# Square-root arsenic poisoning of germane growth

Arsenic adatoms that leave a Ge(100) surface in pairs slow two-site germane growth by a factor that depends on the square root of the arsine flux. With $F_A$ the arsine flux, $S_A$ its sticking probability on the clean surface, $N$ the number of surface sites per area and $k_2$ the pair desorption rate constant per site, I derive

$$
\theta_A=\frac{b}{1+b},\qquad \frac{R}{R_0}=\frac{1}{(1+b)^2},\qquad b=\sqrt{\frac{S_AF_A}{2k_2N}} .
$$

Here $\theta_A$ is the fraction of sites holding arsenic, $R$ is the growth rate with arsine and $R_0$ the rate at the same germane flux without it. Growth rates count germanium atoms added per area and time.

## Premises

I treat a model surface with these properties.

1. Each site is free or holds one As or one H adatom. The fractions obey $\theta_*+\theta_A+\theta_H=1$, with $\theta_*$ the free fraction. Growth renews the surface without changing $N$.
2. Arsine and germane each need two free neighbouring sites to adsorb. Adsorption is irreversible. The fragments then lose their hydrogen to the surface quickly, so the first step sets the rate. One AsH$_3$ delivers one As and three H; one GeH$_4$ delivers one Ge to the crystal and four H to the surface.
3. Arsenic leaves by $2\,\mathrm{As(ads)}\to\mathrm{As_2(gas)}$ from neighbouring sites, and As$_2$ does not return.
4. Each adsorbed H atom is lost at the rate $k_H$.
5. The deposition of $N$ germanium atoms per area buries a fraction $\chi$ of the arsenic adatoms. The others stay on the surface.
6. Adatoms do not interact, apart from excluding each other from a site. They hop between neighbouring sites with equal forward and backward rates, much faster than coverages change, and hops connect all arrangements.
7. The fluxes at the surface are fixed from outside, and the sticking probabilities on the clean surface do not depend on coverage.

The result belongs to the limit in which hydrogen coverage and arsenic burial vanish. I keep both at first, to see which ratios must be small.

## Why the pair probabilities are squares

Take $M$ sites with $n$ arsenic adatoms and no hydrogen. Because each hop has a reverse hop of equal rate, a uniform distribution over arrangements has equal probability flow in both directions along every hop. It is therefore stationary, and since hops connect all arrangements it is the unique stationary distribution.

For a chosen pair of neighbouring sites, the first holds arsenic with probability $n/M$. Given that, the second holds arsenic with probability $(n-1)/(M-1)$. Hence

$$
P_{AA}=\frac{n(n-1)}{M(M-1)}\longrightarrow\theta_A^2,
\qquad
P_{**}=\frac{(M-n)(M-n-1)}{M(M-1)}\longrightarrow(1-\theta_A)^2
$$

as $M\to\infty$ at fixed $\theta_A=n/M$. The same counting with hydrogen present gives $P_{**}\to\theta_*^2$.

## Rates, with the factor of two

An arriving molecule adsorbs with its clean-surface probability multiplied by the probability that the pair it meets is free. With $J_A=S_AF_A$ and $J_G=S_GF_G$, where $G$ labels germane,

$$
\text{arsenic uptake}=J_A\theta_*^2,\qquad R=J_G\theta_*^2 .
$$

For desorption, let every site have $z$ neighbours with which it can form As$_2$, and let an occupied pair desorb at the rate $w$. Each pair is shared by two sites, so there are $z/2$ pairs per site. The number of desorption events per site and time is

$$
\frac{z}{2}\,w\,\theta_A^2\equiv k_2\theta_A^2 .
$$

This fixes my convention: $k_2$ counts events, not atoms. One event removes two atoms, so the arsenic loss per area is $2k_2N\theta_A^2$.

For burial, germanium atoms arrive in the crystal at the rate $J_G\theta_*^2$. Premise 5 then gives a buried arsenic flux $\chi\theta_AJ_G\theta_*^2$.

The two balances are

$$
N\frac{d\theta_A}{dt}=J_A\theta_*^2-2k_2N\theta_A^2-\chi\theta_AJ_G\theta_*^2,
$$

$$
N\frac{d\theta_H}{dt}=(3J_A+4J_G)\theta_*^2-k_HN\theta_H .
$$

## Which ratios must be small

I define

$$
\varepsilon_H=\frac{3J_A+4J_G}{k_HN},\qquad
\varepsilon_I=\frac{\chi J_G}{J_A}.
$$

Since $\theta_*^2\le1$, the hydrogen balance gives $d\theta_H/dt\le k_H(\varepsilon_H-\theta_H)$. A surface that starts without hydrogen therefore keeps $\theta_H\le\varepsilon_H$ at all later times.

The ratio of buried arsenic flux to arsenic uptake is

$$
\frac{\chi\theta_AJ_G\theta_*^2}{J_A\theta_*^2}=\varepsilon_I\theta_A\le\varepsilon_I .
$$

So the limit I need is $\varepsilon_H\to0$ and $\varepsilon_I\to0$. A small value of $\chi$ does not suffice by itself, because $\varepsilon_I$ also contains the ratio of germane uptake to arsine uptake.

## Steady state

In this limit $\theta_*=1-\theta_A$, and the arsenic balance becomes

$$
\frac{d\theta_A}{dt}=\frac{J_A}{N}(1-\theta_A)^2-2k_2\theta_A^2 .
$$

At steady state the two terms are equal. For $J_A>0$ the value $\theta_A=1$ cannot satisfy the balance, so I may divide by $(1-\theta_A)^2$:

$$
\left(\frac{\theta_A}{1-\theta_A}\right)^2=\frac{J_A}{2k_2N}=b^2 .
$$

Both $\theta_A$ and $1-\theta_A$ are non-negative, which selects the positive root. Thus

$$
\theta_A=b(1-\theta_A)\quad\Longrightarrow\quad
\theta_A=\frac{b}{1+b},\qquad \theta_*=\frac{1}{1+b}.
$$

The square root comes from pair desorption. The ratio $\theta_A/\theta_*$, rather than $\theta_A$ itself, is proportional to $\sqrt{F_A}$ because uptake also needs a pair of sites.

Without arsine, $\theta_*=1$ in the same limit and $R_0=J_G$. Dividing the two growth rates gives

$$
\boxed{\frac{R}{R_0}=\theta_*^2=\frac{1}{(1+b)^2}}
$$

## Does the surface reach this state?

I check this with the variable $u=\theta_A/(1-\theta_A)$. Its derivative is

$$
\frac{du}{dt}=\frac{1}{(1-\theta_A)^2}\frac{d\theta_A}{dt}
=\frac{J_A}{N}-2k_2u^2=2k_2(b^2-u^2).
$$

For $u<b$ the derivative is positive, and for $u>b$ it is negative. Every initial coverage below one therefore moves towards $u=b$.

If arsine is switched on at $t=0$ over an arsenic-free surface, separation of variables gives

$$
\int_0^u\frac{du'}{b^2-u'^2}=\frac1b\operatorname{artanh}\frac ub=2k_2t,
\qquad u(t)=b\tanh(2k_2bt).
$$

Consequently

$$
\theta_A(t)=\frac{b\tanh(2k_2bt)}{1+b\tanh(2k_2bt)},\qquad
\frac{R(t)}{R_0}=\frac{1}{[1+b\tanh(2k_2bt)]^2}.
$$

Near the steady state I put $u=b+\delta$ and keep terms linear in $\delta$. Then $d\delta/dt=-4k_2b\,\delta$, so small disturbances decay with the time constant

$$
\tau=\frac{1}{4k_2b}.
$$

At fixed $k_2$, $S_A$ and $N$, this time is proportional to $F_A^{-1/2}$: a larger arsine flux brings a faster response.

## What the formula says about measured rates

**A linear plot.** Taking the inverse square root of the result gives

$$
\sqrt{\frac{R_0}{R}}=1+\sqrt{\frac{S_A}{2k_2N}}\,\sqrt{F_A}.
$$

Plotted against $\sqrt{F_A}$, this is a straight line with intercept one. Its squared slope is $S_A/(2k_2N)$, so a value for $k_2$ requires separate knowledge of $S_A/N$.

**Weak and strong poisoning.** For $b\to0$, $R/R_0=1-2b+O(b^2)$, so the first loss of growth rate is proportional to $\sqrt{F_A}$. For $b\to\infty$, $b^2R/R_0\to1$, so the growth rate falls as $1/F_A$.

**Reaction order.** Since $b\propto F_A^{1/2}$, at fixed temperature and germane flux

$$
\frac{\partial\ln R}{\partial\ln F_A}
=-\frac{2b}{1+b}\cdot\frac12=-\theta_A .
$$

The local reaction order in arsine is minus the arsenic coverage. It runs from zero on a nearly clean surface towards minus one on a nearly full one.

**Apparent activation energy.** Let $k_2=\nu e^{-E_2/k_BT}$ with constant $\nu$ and $E_2$, and hold $F_A$, $S_A$ and $N$ fixed. With $\beta=1/(k_BT)$, $b\propto e^{\beta E_2/2}$. Therefore

$$
-\frac{\partial\ln R}{\partial\beta}
=-\frac{\partial\ln R_0}{\partial\beta}+\frac{2b}{1+b}\frac{E_2}{2}
=E_0+\theta_AE_2,
$$

where $E_0$ is the apparent activation energy without arsine. Heating speeds up pair desorption and frees sites, which adds $\theta_AE_2$ to the temperature dependence of growth.

## Illustration: arsine and germane on Ge(100)

I take a model of arsine-doped germane growth on Ge(100) at 800 K. The partial pressures are 10⁻⁴ Pa for arsine and 10⁻² Pa for germane. The molecular masses are 77.95 amu and 76.66 amu. I assume that the gas is ideal and has the surface temperature.

For a Maxwell distribution, the flux onto a plane is the number density times the mean positive normal velocity:

$$
F=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv
=\frac{p}{\sqrt{2\pi mk_BT}} .
$$

The surface parameters are assumed, so the results below are those of the model.

| Assumed parameter | Value |
|---|---|
| site density $N$ | 6 × 10¹⁴ cm⁻² |
| arsine sticking probability $S_A$ | 0.1 |
| germane sticking probability $S_G$ | 0.01 |
| pair desorption prefactor $\nu$ | 10¹³ s⁻¹ |
| pair desorption energy $E_2$ | 2.3 eV |
| hydrogen loss rate $k_H$ | 200 s⁻¹ |
| buried fraction $\chi$ per $N$ germanium atoms | 0.001 |

The arsine flux is 1.06 × 10¹⁴ cm⁻² s⁻¹, and the pair desorption constant is 0.0324 s⁻¹. These give

- $b=$ 0.521;
- $\theta_A=$ 0.342;
- $R/R_0=$ 0.432.

In units of $N$ atoms per area, growth slows from 0.177 to 0.0767 layers per second. The time constant for small disturbances is 14.8 s. At fixed arsine flux and sticking probability, poisoning adds 0.788 eV to the apparent activation energy.

Changing the arsine pressure by factors of four changes $b$ by factors of two:

| Arsine pressure (Pa) | $b$ | $\theta_A$ | $R/R_0$ |
|---|---|---|---|
| 2.50 × 10⁻⁵ | 0.260 | 0.207 | 0.629 |
| 10⁻⁴ | 0.521 | 0.342 | 0.432 |
| 4.00 × 10⁻⁴ | 1.04 | 0.510 | 0.240 |

Growth is halved when $(1+b)^2=2$, hence when $b=\sqrt2-1$. Since $b^2$ is proportional to pressure, this occurs at 6.32 × 10⁻⁵ Pa of arsine.

The relative growth rate $R/R_0$ from the limiting formula is plotted against arsine pressure at 800 K, with $S_A=$ 0.1, $N=$ 6 × 10¹⁴ cm⁻² and $k_2=$ 0.0324 s⁻¹ held fixed. The limits for weak and strong poisoning, $1$ and $1/b^2$, meet at $b=1$, where the growth rate has already fallen to one quarter. The curve stays below both limits and passes from one to the other gradually, over several decades of pressure.

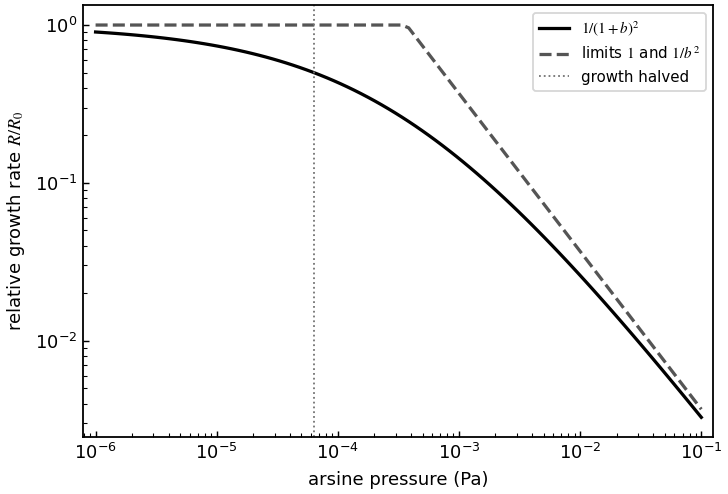

Finally, I test the limit with the same parameters. The two control ratios are $\varepsilon_H=$ 0.00381 and $\varepsilon_I=$ 0.0101. At steady state the balances with hydrogen and burial retained read

$$
\theta_A^2=b^2\theta_*^2(1-\varepsilon_I\theta_A),\qquad
\theta_H=\varepsilon_H\theta_*^2,\qquad
\theta_*+\theta_A+\theta_H=1 .
$$

The first gives $\theta_*=\theta_A/(b\sqrt{1-\varepsilon_I\theta_A})$. Inserting this and $\theta_H$ into the site sum leaves one equation for $\theta_A$, which I solve numerically. For the arsine-free reference I solve $\theta_*+\varepsilon_0\theta_*^2=1$ with $\varepsilon_0=4J_G/(k_HN)$.

The ratio of the two growth rates is then 0.4345, against 0.4323 from the limiting formula. The relative difference is 0.50 %. In the limit of vanishing hydrogen coverage and burial, the arsenic adatoms of this model reduce germane growth to 43.2 % of its arsine-free rate.